\section{The spin-projected split-shell function}

\subsection{Premises}

Two electrons move in the field of a fixed point nucleus of charge $Z\ge 1$, and $Z$ is treated as a continuous parameter. The Hamiltonian is nonrelativistic and contains no spin operators. In atomic units (lengths in bohr, energies in hartree) it is
\begin{equation}
H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r}.
\label{eq:H}
\end{equation}
All results below, including those for large $Z$, refer to this Hamiltonian. The trial functions are built from two normalised $1s$ Slater orbitals,
\begin{equation}
\phi_a(r)=\left(\frac{a^3}{\pi}\right)^{1/2}e^{-ar},\qquad
\phi_b(r)=\left(\frac{b^3}{\pi}\right)^{1/2}e^{-br},
\label{eq:orb}
\end{equation}
whose exponents, in inverse bohr, are variational parameters labelled so that $a\ge b>0$. The shell is called closed when $a=b$ and split when $a>b$. The orbitals are real and are not orthogonal; their overlap is $S=\langle\phi_a|\phi_b\rangle$.

\subsection{Spin projection and the energy expression}

Give $\phi_a$ the spin function $\alpha$ and $\phi_b$ the spin function $\beta$. With the convention that the first factor of each product belongs to electron 1 and the second to electron 2, the Slater determinant of these two spin orbitals is
\begin{equation}
\Phi=\frac{1}{\sqrt2}\left(\phi_a\phi_b\,\alpha\beta-\phi_b\phi_a\,\beta\alpha\right).
\label{eq:det}
\end{equation}
Separating the parts that are symmetric and antisymmetric in the spatial coordinates gives
\begin{equation}
\Phi=\frac{1}{2\sqrt2}\Big[(\phi_a\phi_b+\phi_b\phi_a)(\alpha\beta-\beta\alpha)
+(\phi_a\phi_b-\phi_b\phi_a)(\alpha\beta+\beta\alpha)\Big],
\end{equation}
as multiplying out confirms. The spin function $\alpha\beta-\beta\alpha$ is a singlet, on which the squared total spin $\hat{\mathbf S}^2$ has the eigenvalue 0, and $\alpha\beta+\beta\alpha$ is a triplet, with the eigenvalue 2. A split determinant is therefore a mixture of two spin states. The projector $1-\hat{\mathbf S}^2/2$ keeps the singlet and annihilates the triplet.

The spatial factor of the singlet has the squared norm $2(1+S^2)$, since each of the two direct terms contributes 1 and each of the two cross terms contributes $S^2$. The normalised spatial function is thus
\begin{equation}
\Psi=\frac{\phi_a(1)\phi_b(2)+\phi_b(1)\phi_a(2)}{\sqrt{2(1+S^2)}},
\label{eq:psi}
\end{equation}
the Eckart--Chandrasekhar function. Its normalised spin factor drops out of the energy because $H$ does not act on spin. We project first and vary $a$ and $b$ afterwards.

Since $H$ is unchanged when the electrons are interchanged, the two direct terms of $\langle\Psi|H|\Psi\rangle$ are equal, and so are the two cross terms. In a matrix element of $h(1)$ the integration over electron 2 gives an overlap, which is 1 in a direct term and $S$ in a cross term; the same holds for $h(2)$ with the roles reversed. Hence
\begin{align}
\langle\phi_a\phi_b|H|\phi_a\phi_b\rangle&=h_{aa}+h_{bb}+J,\label{eq:direct}\\
\langle\phi_a\phi_b|H|\phi_b\phi_a\rangle&=2Sh_{ab}+K,
\end{align}
where $h_{ab}=\langle\phi_a|h|\phi_b\rangle=h_{ba}$, and the Coulomb and exchange integrals are
\begin{align}
J&=\iint\frac{\phi_a^2(r_1)\,\phi_b^2(r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\\
K&=\iint\frac{\phi_a(r_1)\phi_b(r_1)\,\phi_a(r_2)\phi_b(r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{align}
The factor 2 from the equal pairs cancels the factor 2 in the norm, leaving
\begin{equation}
E(a,b)=\frac{h_{aa}+h_{bb}+J+2Sh_{ab}+K}{1+S^2}.
\label{eq:E}
\end{equation}

\subsection{The integrals}

The one-electron integrals follow from $\int_0^\infty r^ne^{-\lambda r}dr=n!/\lambda^{n+1}$, valid for $\lambda>0$ and integer $n\ge0$. With $n=2$ and $n=1$,
\begin{align}
S&=4(ab)^{3/2}\int_0^\infty r^2e^{-(a+b)r}dr=\frac{8(ab)^{3/2}}{(a+b)^3},\label{eq:S}\\
\langle\phi_a|r^{-1}|\phi_b\rangle&=\frac{4(ab)^{3/2}}{(a+b)^2}=\frac{a+b}{2}\,S .
\end{align}
For the kinetic energy we integrate by parts. The surface term is proportional to $r^2\phi_a\,d\phi_b/dr$ and vanishes at the origin and at infinity. Because $d\phi_a/dr=-a\phi_a$ and $d\phi_b/dr=-b\phi_b$,
\begin{equation}
\langle\phi_a|-\tfrac12\nabla^2|\phi_b\rangle=\frac12\int\nabla\phi_a\cdot\nabla\phi_b\,d^3r=\frac{ab}{2}\,S .
\end{equation}
Adding the nuclear attraction, and setting the exponents equal for the diagonal elements, we obtain
\begin{equation}
h_{ab}=\frac S2\big[ab-Z(a+b)\big],\qquad
h_{aa}=\frac{a^2}{2}-Za,\qquad h_{bb}=\frac{b^2}{2}-Zb .
\label{eq:h}
\end{equation}

The Coulomb integral is the energy of the density $\phi_b^2$ in the potential $V_a$ of the density $\phi_a^2$. Both densities are spherical, so by Newton's shell theorem $1/r_{12}$ may be replaced by the reciprocal of the larger of the two radii. The charge inside the radius $r$ and the charge outside it then give
\begin{equation}
V_a(r)=\frac{4a^3}{r}\int_0^r s^2e^{-2as}ds+4a^3\int_r^\infty s\,e^{-2as}ds
=\frac1r-\left(a+\frac1r\right)e^{-2ar}.
\end{equation}
Integrating the three terms of this potential against $\phi_b^2$ yields
\begin{equation}
\begin{split}
J&=4b^3\int_0^\infty r^2e^{-2br}V_a(r)\,dr
=b-\frac{ab^3}{(a+b)^3}-\frac{b^3}{(a+b)^2}\\
&=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}.
\end{split}
\label{eq:J}
\end{equation}
For equal exponents this reduces to $J=5a/8$.

The exchange integral is the Coulomb interaction of the overlap density $\phi_a\phi_b$ with itself. That density is a single exponential $e^{-(a+b)r}$ of total charge $S$, so it equals $S\phi_k^2$, where $\phi_k$ is the normalised orbital with the mean exponent $k=(a+b)/2$. The equal-exponent case of Eq.~\eqref{eq:J} therefore applies:
\begin{equation}
K=S^2\,\frac{5k}{8}=\frac{20\,a^3b^3}{(a+b)^5}.
\label{eq:K}
\end{equation}
Equations \eqref{eq:S}, \eqref{eq:h}, \eqref{eq:J} and \eqref{eq:K} make the energy \eqref{eq:E} an explicit function of the two exponents.

\subsection{Reduction to one variable}

The energy is symmetric in $a$ and $b$ and hence even in their difference. We describe the size of the function by $k$ and its splitting by the square of the relative difference,
\begin{equation}
x=\left(\frac{a-b}{a+b}\right)^2,\qquad a=k(1+\sqrt x),\qquad b=k(1-\sqrt x),
\label{eq:kx}
\end{equation}
with $k>0$ and $0\le x<1$. Introduce the abbreviations $u=1-x$ and $D=1+u^3$. Then
\begin{equation}
ab=k^2u,\qquad a^2+b^2=2k^2(1+x),\qquad S^2=u^3,\qquad 1+S^2=D .
\end{equation}

The numerator of Eq.~\eqref{eq:E} falls into three parts. The terms containing $Z$ add up to $-Z(a+b)(1+S^2)$, so the nuclear attraction is $-2Zk$, whatever the value of $x$. The kinetic terms add up to $k^2(1+x)+k^2u^4$, so the kinetic energy is $k^2t(x)$ with
\begin{equation}
t(x)=\frac{1+x+u^4}{D}=1+\frac{x(1-u^3)}{D}.
\label{eq:t}
\end{equation}
The second form follows from $u^4=u^3-xu^3$. Finally, $J=ku(4+u)/8$ and $K=5ku^3/8$, so the electron repulsion is $kw(x)$ with
\begin{equation}
w(x)=\frac{u(4+u+5u^2)}{8D}=\frac58-2g(x),\qquad g(x)=\frac{x(6-x)}{16D}.
\label{eq:g}
\end{equation}
Here the second form follows from $5-4u-u^2=(1-u)(5+u)=x(6-x)$. On the interval $0\le x\le1$ these expressions show that $t\ge1$, $g\ge0$ and $w\ge0$; the last inequality means $g\le5/16$. At fixed $k$, splitting the shell thus raises the kinetic energy, lowers the repulsion and leaves the nuclear attraction unchanged.

With the screened charge $\zeta=Z-5/16$ the three parts combine to
\begin{equation}
E=k^2t(x)-2k\,[\zeta+g(x)] .
\label{eq:Ekx}
\end{equation}
This is a parabola in $k$ that opens upwards. The premise $Z\ge1$ gives $\zeta\ge11/16$, so its vertex lies at positive $k$. The optimal scale and the energy at that scale are
\begin{equation}
k(x)=\frac{\zeta+g(x)}{t(x)},\qquad
\mathcal E(x)=-\frac{[\zeta+g(x)]^2}{t(x)} .
\label{eq:Ex}
\end{equation}
At $x=0$ we have $t=1$ and $g=0$, so the best closed shell of the form \eqref{eq:orb} has $a=b=\zeta$ and the energy $-\zeta^2$. At $x=1$ we have $t=2$ and $g=5/16$, so that $a=Z$, $b=0$ and $\mathcal E(1)=-Z^2/2$. This endpoint is not a normalisable trial function. It is the limit in which one electron occupies the hydrogenic ground state and the other is spread over an unbounded region with vanishing kinetic energy.

\subsection{The minimum is split and bound}

Since $D\ge1$ and $t\ge1$, the function $\mathcal E$ is continuous on the closed interval $0\le x\le1$ and attains its minimum there. We show that the minimum lies at neither end.

Near $x=0$ the denominator is $D=2-3x+3x^2-x^3$, whence $1/D=\frac12+\frac34x+O(x^2)$. Inserting this in Eqs.~\eqref{eq:t} and \eqref{eq:g} gives
\begin{equation}
t=1+\frac32x^2+\frac34x^3+O(x^4),\qquad
g=\frac{3}{16}x+\frac14x^2+O(x^3).
\label{eq:series}
\end{equation}
The repulsion falls in first order in $x$, whereas the kinetic energy rises in second order. The initial slope of the energy is consequently
\begin{equation}
\mathcal E'(0)=-2\zeta g'(0)+\zeta^2t'(0)=-\frac38\,\zeta<0 .
\label{eq:slope}
\end{equation}
A sufficiently small splitting lowers the energy below $-\zeta^2$ for every $Z\ge1$, and $x=0$ is not the minimum.

To exclude the other end it suffices to find one value of $x$ with an energy below $-Z^2/2$. Take $x=1/3$ and, at first, $Z=1$. Then $t=124/105$ and $\zeta+g=109/140$, so that $\mathcal E(1/3)=-0.51329$, which lies below $-1/2$. For general $Z$ we use $\zeta+g=Z-w/2$ to write
\begin{equation}
\frac{\mathcal E(x)}{Z^2}=-\frac{1}{t(x)}\left[1-\frac{w(x)}{2Z}\right]^2 .
\end{equation}
Because $0\le w\le5/8$, the bracket is positive and does not decrease as $Z$ increases at fixed $x$. The inequality $\mathcal E(1/3)<-Z^2/2$ therefore carries over from $Z=1$ to all larger $Z$.

It follows that for every $Z\ge1$ the minimum lies at an interior point $x_*$, where $a>b>0$, and that
\begin{equation}
E_{\min}=\mathcal E(x_*)<-\zeta^2,\qquad E_{\min}<-\frac{Z^2}{2}.
\label{eq:ineq}
\end{equation}
At an interior minimum the derivative of Eq.~\eqref{eq:Ex} vanishes. After division by the nonzero factor $(\zeta+g)/t^2$ this condition reads
\begin{equation}
2g'(x)\,t(x)=[\zeta+g(x)]\,t'(x),
\label{eq:stat}
\end{equation}
where, from $dD/dx=-3u^2$,
\begin{equation}
t'=\frac{1-u^6+6xu^2}{D^2},\qquad
g'=\frac{(6-2x)D+3u^2x(6-x)}{16D^2}.
\end{equation}
Once $x_*$ is known, Eqs.~\eqref{eq:Ex} and \eqref{eq:kx} supply the energy and the exponents.

By the Hunziker--van Winter--Zhislin theorem, the continuum of the Hamiltonian \eqref{eq:H} begins at the ground-state energy $-Z^2/2$ of the one-electron ion. By the Rayleigh--Ritz principle, a normalised trial function with a lower energy proves that a bound state exists at or below that energy. The second inequality in Eq.~\eqref{eq:ineq} thus establishes binding for all $Z\ge1$, including H$^-$. For this ion the best closed shell has the energy $-(11/16)^2=-0.4727$ hartree, above the threshold, while minimising $\mathcal E$ gives $x_*=0.3268$ and
\begin{equation}
a=1.039,\qquad b=0.283,\qquad E_{\min}=-0.5133\ \text{hartree}.
\end{equation}
Within the Hamiltonian \eqref{eq:H}, removing an electron from H$^-$ costs at least $0.0133$ hartree.

\subsection{The role of the projection}

The absence of a linear term in $t(x)$ is a consequence of the projection. In the unprojected determinant \eqref{eq:det} the cross terms vanish by spin orthogonality, and the energy is the direct term \eqref{eq:direct} alone:
\begin{equation}
E_\Phi=k^2(1+x)-2k\left[\zeta+\frac{x(6-x)}{16}\right].
\end{equation}
The kinetic energy now rises in first order in $x$. Minimising over $k$ as before gives
\begin{equation}
\mathcal E_\Phi(x)=-\frac{[\zeta+x(6-x)/16]^2}{1+x},\qquad
\mathcal E_\Phi'(0)=\zeta\left(\zeta-\frac34\right).
\end{equation}
The closed shell is therefore a local minimum of the determinant when $\zeta>3/4$, that is, when $Z>17/16$. For $\zeta\ge1$ it is the global minimum within this family, because for $0<x\le1$
\begin{equation}
\left[\zeta+\frac{x(6-x)}{16}\right]^2
\le\left(\zeta+\frac{3x}{8}\right)^2
\le\zeta^2+x\left(\frac{3\zeta}{4}+\frac{9}{64}\right)<\zeta^2(1+x).
\end{equation}
In that range, varying the determinant first produces a closed shell, which is already a singlet and is unchanged by a later projection. The splitting at large $Z$ requires the projection to precede the variation.

\subsection{The limit of large nuclear charge}

Measure the energy from that of the best closed shell of the form \eqref{eq:orb}:
\begin{equation}
\Delta(x)=\mathcal E(x)+\zeta^2=\frac{\zeta^2(t-1)-2\zeta g-g^2}{t}.
\label{eq:Delta}
\end{equation}
Before expanding in $x$ we must show that the minimum moves towards $x=0$ as $Z$ grows. By Eq.~\eqref{eq:ineq}, $\Delta(x_*)<0$, so that $\zeta^2(t-1)<g(2\zeta+g)$ at $x_*$. Since $1-u^3\ge1-u=x$, Eq.~\eqref{eq:t} gives $t-1\ge x^2/D$. Equation \eqref{eq:g} gives $g\le3x/(8D)$, and we found above that $g\le5/16$. Inserting these three bounds and dividing by $\zeta x_*/D$ leads to
\begin{equation}
\zeta x_*<\frac38\left(2+\frac{5}{16\zeta}\right)<1 ,
\label{eq:bound}
\end{equation}
where the last step uses $\zeta\ge11/16$. The minimum thus lies at a value of the scaled variable $y=\zeta x$ between 0 and 1.

Put $\epsilon=1/\zeta$ and $x=\epsilon y$. Equation \eqref{eq:Delta} becomes
\begin{equation}
\Delta=\frac1t\left[y^2\,\frac{t-1}{x^2}-2y\,\frac gx-g^2\right].
\end{equation}
By Eq.~\eqref{eq:series}, the quotients $(t-1)/x^2$ and $g/x$ are rational functions that are regular at $x=0$. Hence $\Delta$ is analytic in $y$ and $\epsilon$ for $0\le y\le1$ and small $\epsilon$, and its expansion in $\epsilon$, together with the derivatives of that expansion with respect to $y$, is uniform on this interval. The terms $g^2$ and $t-1$ are of order $\epsilon^2$, and the two quotients supply the rest:
\begin{equation}
\Delta=\frac32y^2-\frac38y+\epsilon\left(\frac34y^3-\frac12y^2\right)+O(\epsilon^2).
\label{eq:expand}
\end{equation}
The leading terms are the kinetic cost $\frac32\zeta^2x^2$ and the change of repulsion $-\frac38\zeta x$, which are of the same order when $x$ is of order $1/\zeta$.

The second derivative of $\Delta$ with respect to $y$ is $3+O(\epsilon)$. For sufficiently large $Z$ the function is therefore strictly convex on the interval, the minimum is unique, and by the implicit function theorem its position has a power series in $\epsilon$. The stationarity condition is
\begin{equation}
3y-\frac38+\epsilon\left(\frac94y^2-y\right)+O(\epsilon^2)=0 .
\end{equation}
In zeroth order $y=1/8$. At this value the coefficient of $\epsilon$ is $-23/256$, and division by $-3$ gives the first-order shift:
\begin{equation}
y_*=\frac18+\frac{23}{768}\,\epsilon+O(\epsilon^2).
\label{eq:ystar}
\end{equation}
The leading part of Eq.~\eqref{eq:expand} is stationary at $y=1/8$, so the shift affects the energy in order $\epsilon^2$. To first order we may insert $y=1/8$ throughout, with the result
\begin{equation}
\Delta_*=\Delta(x_*)=-\frac{3}{128}-\frac{13}{2048\,\zeta}+O(\zeta^{-2}).
\label{eq:gain}
\end{equation}
The energy gained by splitting the shell tends to the constant $3/128$ hartree. Adding $-\zeta^2=-Z^2+5Z/8-25/256$ gives
\begin{equation}
E_{\min}=-Z^2+\frac58Z-\frac{31}{256}+O(Z^{-1}).
\end{equation}
The terms in $Z^2$ and $Z$ are those of the closed shell, and the splitting first appears in the constant term.

The energy $\Delta$ of Eq.~\eqref{eq:Delta} is plotted against $y=\zeta x$ for $Z=1$, $2$ and $7$, with the scale $k$ optimised at each point, together with the limiting parabola $\frac32y^2-\frac38y$. All curves leave the closed shell with the same slope $-3/8$, and as $Z$ grows their minimum becomes shallower and moves towards $y=1/8$, $\Delta=-3/128$. At $Z=7$ it already lies at $y_*=0.130$ and $\Delta_*=-0.0244$ hartree.

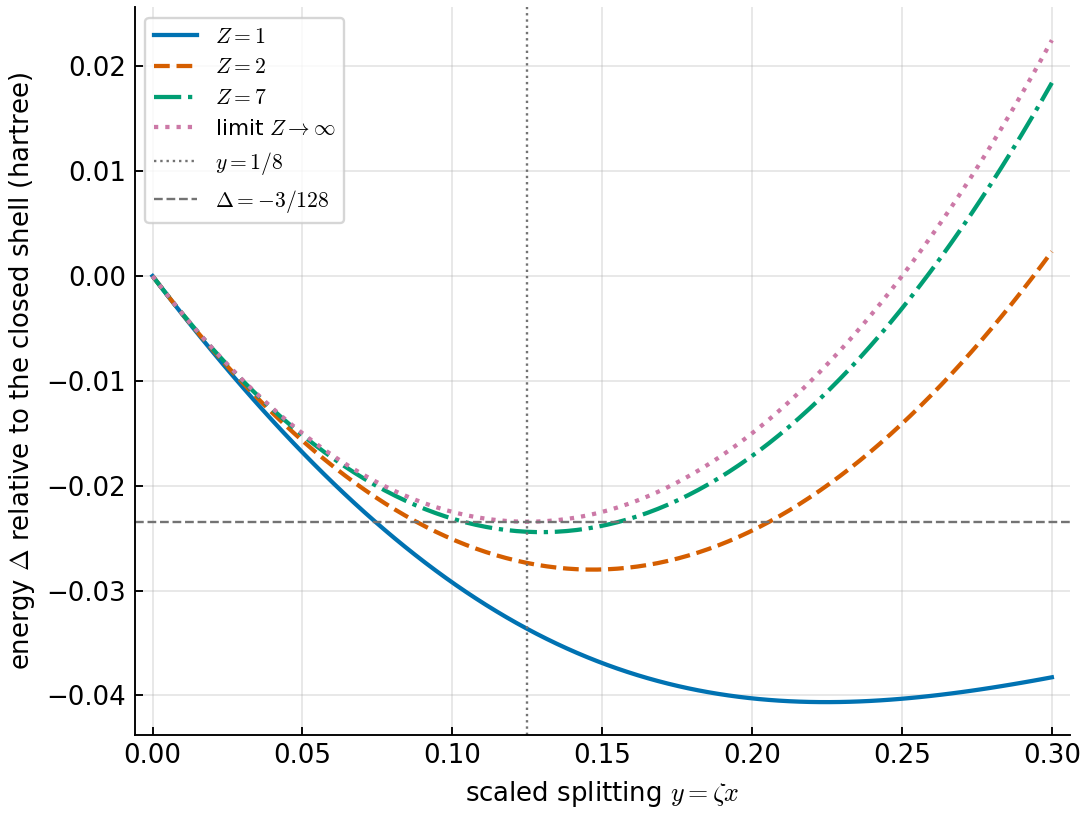

To find the exponents we expand the optimal scale in Eq.~\eqref{eq:Ex}:
\begin{equation}
k=\zeta+\epsilon\left(\frac{3}{16}y-\frac32y^2\right)+O(\epsilon^2).
\end{equation}
The bracket vanishes at $y=1/8$, so at the minimum $k=\zeta+O(\zeta^{-2})$. By Eq.~\eqref{eq:kx}, $(a-b)^2=4k^2x_*=4\zeta y_*+O(\zeta^{-2})$. Substituting Eq.~\eqref{eq:ystar}, and then $\zeta=Z-5/16$, we arrive at
\begin{equation}
(a-b)^2=\frac{\zeta}{2}+\frac{23}{192}+O(\zeta^{-1})
=\frac Z2-\frac{7}{192}+O(Z^{-1}).
\label{eq:split}
\end{equation}
The squared difference of the exponents grows in proportion to $Z$, with slope $1/2$. The exponents themselves lie on either side of the screened charge:
\begin{equation}
a,\,b=Z-\frac{5}{16}\pm\sqrt{\frac Z8}+O(Z^{-1/2}).
\end{equation}

Although $a-b$ grows without bound, the function $\Psi$ approaches a closed shell. To see this, form the orthonormal orbitals $\chi_\pm=(\phi_a\pm\phi_b)/\sqrt{2(1\pm S)}$. Multiplying out the products shows that
\begin{equation}
\Psi=\frac{(1+S)\,\chi_+\chi_+-(1-S)\,\chi_-\chi_-}{\sqrt{2(1+S^2)}} .
\end{equation}
With $S=(1-x)^{3/2}$, the magnitude of the second coefficient relative to the first is $(1-S)/(1+S)=3x/4+O(x^2)$. At the minimum this equals $3/(32Z)+O(Z^{-2})$, so the weight of the second configuration falls as $Z^{-2}$.

\subsection{Numerical illustration}

Consider the two-electron ions with $Z=7$, $14$, $28$ and $56$, in which the charge doubles at each step. For each of them we solve Eq.~\eqref{eq:stat} on the interval $0<x<1/\zeta$ allowed by Eq.~\eqref{eq:bound}. For $Z=14$, the ion Si$^{12+}$, the screened charge is $\zeta=13.6875$ and the root is $x_*=0.009296$. Equation \eqref{eq:Ex} then gives $k=13.68748$ and $E_{\min}=-187.3716$ hartree, compared with $-187.3477$ hartree for the closed shell; the overlap of the two orbitals is $S=0.9861$.

The table sets the results of the minimisation beside the asymptotic formulas, namely the last form of Eq.~\eqref{eq:split} and Eq.~\eqref{eq:gain}, each without its remainder. Exponents are in inverse bohr and energies in hartree.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$Z$ & $a$ & $b$ & $(a-b)^2$ & Eq.~\eqref{eq:split} & $\Delta_*$ & Eq.~\eqref{eq:gain}\\
\hline
$7$ & $7.6187$ & $5.7561$ & $3.4691$ & $3.4635$ & $-0.0244304$ & $-0.0243867$\\
$14$ & $15.0072$ & $12.3678$ & $6.9662$ & $6.9635$ & $-0.0239114$ & $-0.0239013$\\
$28$ & $29.5560$ & $25.8190$ & $13.9648$ & $13.9635$ & $-0.0236692$ & $-0.0236668$\\
$56$ & $58.3316$ & $53.0434$ & $27.9642$ & $27.9635$ & $-0.0235521$ & $-0.0235515$\\
\hline
\end{tabular}
\end{center}

Each doubling of $Z$ reduces the error of Eq.~\eqref{eq:split} by a factor of about 2 and that of Eq.~\eqref{eq:gain} by a factor of about 4, in agreement with remainders of order $Z^{-1}$ and $Z^{-2}$. At $Z=56$ the ratio $(a-b)^2/Z$ is $0.4994$, against the limit $1/2$, and the splitting lowers the energy by $0.02355$ hartree, against the limit $3/128=0.02344$ hartree.